Dear colleague,

In the model below, the excited state of your F centre is a saddle point of the Hartree–Fock energy. Choosing occupations by maximum overlap can hold it, subject to a condition on one dimensionless number. I derive that condition, follow its limits and evaluate it for LiF.

## Why minimisation loses the state

Take real orthonormal spin orbitals and a stationary determinant $\Phi$ of energy $E$, with Fock operator $F$ and diagonal elements $\varepsilon_k=F_{kk}$. Let $J_{ia}$ and $K_{ia}$ be the Coulomb and exchange integrals of an occupied orbital $i$ and an empty orbital $a$ of the same spin.

Replace $i$ by $i\cos\theta+a\sin\theta$ and keep the other orbitals fixed. A determinant is linear in each orbital, so the new state is $\Phi\cos\theta+\Phi_i^a\sin\theta$, where $\Phi_i^a$ has $a$ in place of $i$. The cross term in the energy is proportional to $F_{ia}$, which vanishes at stationarity (Brillouin's theorem). Removing the electron from $i$ costs $-\varepsilon_i$. Adding it to $a$ costs $\varepsilon_a$, less its interaction with the electron just removed. Hence, at any angle,

$$E(\theta)=E+\omega_{ia}\sin^2\theta,\qquad \omega_{ia}=\varepsilon_a-\varepsilon_i-(J_{ia}-K_{ia}).\tag{1}$$

The curvature at $\theta=0$ is $2\omega_{ia}$, so a determinant with both a downhill and an uphill replacement is a saddle. The difference $J_{ia}-K_{ia}$ is the Coulomb energy of the antisymmetrised pair and is positive. An empty level below an occupied one of the same spin, which violates lowest-first (Aufbau) filling, therefore guarantees negative curvature.

Steepest descent along a downhill rotation, $d\theta/d\tau=-dE/d\theta$, gives

$$\tan\theta=\tan\theta_0\,e^{2|\omega_{ia}|\tau},$$

where $\tau$ has the dimension of inverse energy. A small positive $\theta_0$ grows to $\pi/4$ at $\tau=\ln(\cot\theta_0)/(2|\omega_{ia}|)$, so a cleaner start delays the collapse logarithmically.

## The model and its dimensionless group

I reduce the embedded cluster to one active electron, of free mass $m$, in the fluorine vacancy. The ions are frozen, and their embedding potential is assumed to be an isotropic harmonic well of oscillator length $\ell$. The ground orbital is $s\propto e^{-r^2/2\ell^2}$ and the excited orbital is $p\propto z\,s$. Their energies differ by

$$\Delta=\frac{\hbar^2}{m\ell^2}.$$

With $p$ occupied, replacement by $s$ changes the energy by $-\Delta$, and replacement by an orbital of the next shell changes it by $+\Delta$. The state is thus a saddle at every $\ell$. From here on I restrict the basis to $s$ and $p$.

Their antisymmetrised product depends on the electron separation through $z_{12}\,e^{-r_{12}^2/4\ell^2}$, so

$$U\equiv J_{ps}-K_{ps}=\frac{e^2}{4\pi\epsilon_0}\,\frac{\int_0^\infty r^3e^{-r^2/2\ell^2}dr}{\int_0^\infty r^4e^{-r^2/2\ell^2}dr}=\frac23\sqrt{\frac2\pi}\,\frac{e^2}{4\pi\epsilon_0\ell}.$$

The four quantities $\hbar$, $m$, $e^2/4\pi\epsilon_0$ and $\ell$ involve three dimensions and leave one group, $\ell/a_0$, with $a_0$ the Bohr radius. I use it in the form

$$u=\frac U\Delta=\frac23\sqrt{\frac2\pi}\,\frac{\ell}{a_0}.\tag{2}$$

Measure energies from the ground state. The electron does not interact with itself, so $\varepsilon_p=\Delta$, while the empty orbital has $\varepsilon_s=U$. Equation (1) becomes $E(\theta)=\Delta\cos^2\theta$. The Fock levels are inverted for $u<1$. For $u>1$ they are in Aufbau order although the state remains a saddle.

## What maximum overlap does

After each diagonalisation, give every new orbital $j$ the weight

$$W_j=\sum_{i\ \mathrm{occupied}}\langle i_{\rm old}|j\rangle^2=\langle j|P_{\rm old}|j\rangle$$

and fill the orbitals of largest weight. Here $P_{\rm old}$ projects on the occupied space of the previous pass. An orthogonal mixing of the old occupied orbitals leaves this projector, and hence the choice, unchanged.

In the model, let the occupied orbital be $\phi=p\cos\theta+s\sin\theta$ and the empty one $\chi=-p\sin\theta+s\cos\theta$. The Coulomb-minus-exchange operator annihilates $\phi$. Its expectation in $\chi$ is $U$, because rotation leaves the antisymmetrised pair unchanged. In the basis $(\phi,\chi)$,

$$F=\Delta\begin{pmatrix}\cos^2\theta&-\sin\theta\cos\theta\\-\sin\theta\cos\theta&\sin^2\theta+u\end{pmatrix}.$$

The eigenvectors are this basis rotated by an angle $\delta$, with $\tan2\delta=\sin2\theta/(u-\cos2\theta)$, and their weights are $\cos^2\delta$ and $\sin^2\delta$. Excluding the tie at $u=\cos2\theta$, maximum overlap selects $|\delta|<\pi/4$. The next angle is therefore given by the principal arctangent,

$$\theta'=\theta+\frac12\arctan\frac{\sin2\theta}{u-\cos2\theta}.\tag{3}$$

Expansion about the excited state, for $u\ne1$, gives

$$\theta'=\lambda\theta-\tfrac23\lambda(1-\lambda)(1-2\lambda)\,\theta^3+O(\theta^5),\qquad\lambda=\frac{u}{u-1}.\tag{4}$$

Small errors shrink geometrically when $|\lambda|<1$, that is, when $u<1/2$.

## Limits and crossovers

**Tight well, $u\ll1$.** Here $\lambda=-u-u^2+O(u^3)$. The error alternates in sign and, to leading order, is multiplied at each pass by a factor proportional to $\ell$.

**First crossover, $u=1/2$.** Near it $\lambda\simeq-1-4(u-\tfrac12)$. Reducing a small error to a fraction $\eta$ takes $\ln\eta/\ln|\lambda|$ passes, which diverges as $\ln(1/\eta)/(2-4u)$ on approach from below.

Above the crossover, setting $\theta'=-\theta$ in (3) gives a two-pass cycle between $\pm\theta_*$, with

$$\cos2\theta_*=\frac1{2u},\qquad \Delta-E(\theta_*)=\Delta\,\frac{2u-1}{4u}.\tag{5}$$

At onset $\theta_*\simeq\sqrt{u-1/2}$. The step $2\theta_*$ must stay below $\pi/4$, so this cycle exists for $1/2<u<1/\sqrt2$. The slope of (3) on the cycle is $1-1/(2u^2)$, which lies between $-1$ and $0$, so the cycle attracts. Both of its points have the same energy. A convergence test on the energy alone would therefore hand you an excitation energy too low by the amount in (5).

**Second crossover, $u=1$.** The Fock levels cross, and $\lambda$ passes through a pole. The cubic term of (4) relative to the linear one approaches $\tfrac43\lambda^2\theta^2$ in magnitude, so the linear regime narrows to $|\theta|\ll|u-1|$.

For $u>1$ and $0<\theta<\pi/2$, the step in (3) is positive and smaller than its value at $u=1$, which is $\pi/4-\theta/2$. The angle then rises monotonically to $\pi/2$. The calculation ends in the ground state, although every pass kept the orbital of larger overlap.

**Wide well, $u\gg1$.** Expanding (3) in $1/u$ gives

$$\theta'-\theta=\frac{\sin2\theta}{2u}+\frac{\sin4\theta}{4u^2}+O(u^{-3}).$$

The leading term is steepest descent with a step $1/(2U)$ in $\tau$. A small error needs $1/\ln\lambda=u-\tfrac12+O(1/u)$ passes per e-fold of growth.

## Level shift and damping

Adding a shift $b$ to the empty level leaves $E(\theta)$ unchanged and replaces $u$ in (3)–(5) by $v=(U+b)/\Delta$. Geometric convergence then requires

$$b<\frac\Delta2-U.\tag{6}$$

At $b=-U$ the matrix is the one-electron Hamiltonian, and one pass suffices from any $|\theta|<\pi/4$. For large negative $v$, $\lambda=1-1/|v|+O(v^{-2})$, so an excessive shift slows convergence.

Every shift that satisfies (6) puts the empty level below the occupied one, where Aufbau filling would vacate $p$ at once. The shift makes the saddle attracting, and maximum overlap keeps it occupied.

Damping, which takes a fraction $\alpha$ of the step in (3), changes the multiplier to $1+\alpha/(v-1)$. For $v<1$, small errors shrink when $0<\alpha<2(1-v)$. For $v>1$, they grow at every positive $\alpha$.

## Numbers for LiF

The compiled room-temperature lattice constant, 4.028 Å (*Compression behavior of lithium fluoride*, NSF PAR), gives a nearest-neighbour distance $d$ of 2.01 Å. I assume $\ell/d$ = 0.6, so the results below are the model's.

Then $\ell$ = 1.21 Å, $\Delta$ = 5.22 eV, $U$ = 6.34 eV and $u$ = 1.21. By (2), the two crossovers lie at $\ell$ = 0.497 Å and 0.995 Å. The model is beyond both: its empty $s$ level lies 1.12 eV above the occupied $p$ level. Condition (6) requires $b$ below −3.73 eV. Three choices of shift give:

| $b$ (eV) | $v$ | $\lambda$ | Behaviour |
|---|---|---|---|
| 0 | 1.21 | 5.66 | collapse to $s$ |
| −3 | 0.640 | −1.78 | attracting cycle, energy too low by 0.570 eV |
| −5 | 0.257 | −0.345 | convergence to $p$ from small $\theta$ |

One pass of (3), with $v$ in place of $u$, is plotted for these three shifts at $\ell$ = 1.21 Å; each curve leaves the origin with slope $\lambda$, and the error shrinks only where the curve lies between the lines $\theta'=\pm\theta$. The unshifted curve lies above both lines, so the error grows, whereas the curve for $b$ = −5 eV stays between them over the range shown. For $b$ = −3 eV, small errors change sign and grow, and the curve crosses $\theta'=-\theta$ at $\theta_*$ = 0.337 rad, the amplitude of the two-pass cycle (5).

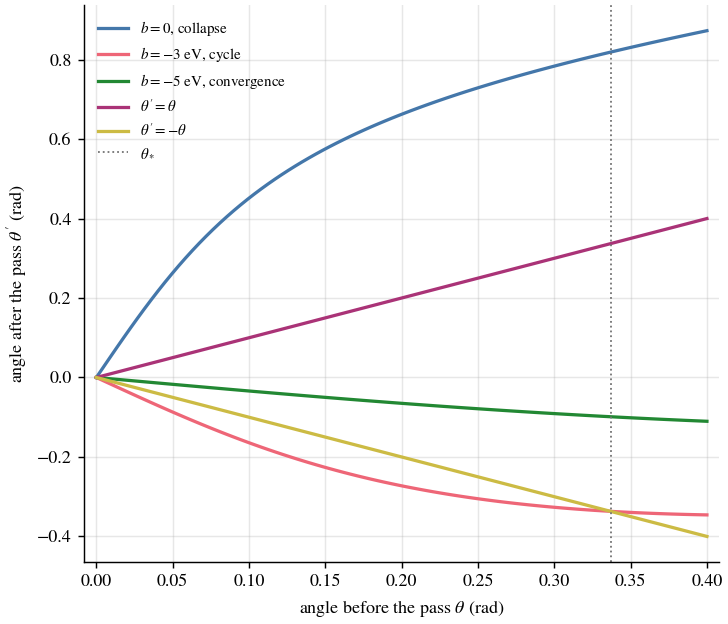

The compiled elastic constants $C_{11}$ = 113.55 GPa and $C_{12}$ = 47.6 GPa (Oses 2018) give a bulk modulus $B=(C_{11}+2C_{12})/3$ of 69.6 GPa. If $\ell/d$ is assumed to stay fixed, a hydrostatic pressure $P\ll B$ changes $\ell$, and hence $u$, by the fraction $-P/3B$. The model's excitation energy therefore rises at the rate $d\Delta/dP=2\Delta/3B$, or 50.0 meV per GPa.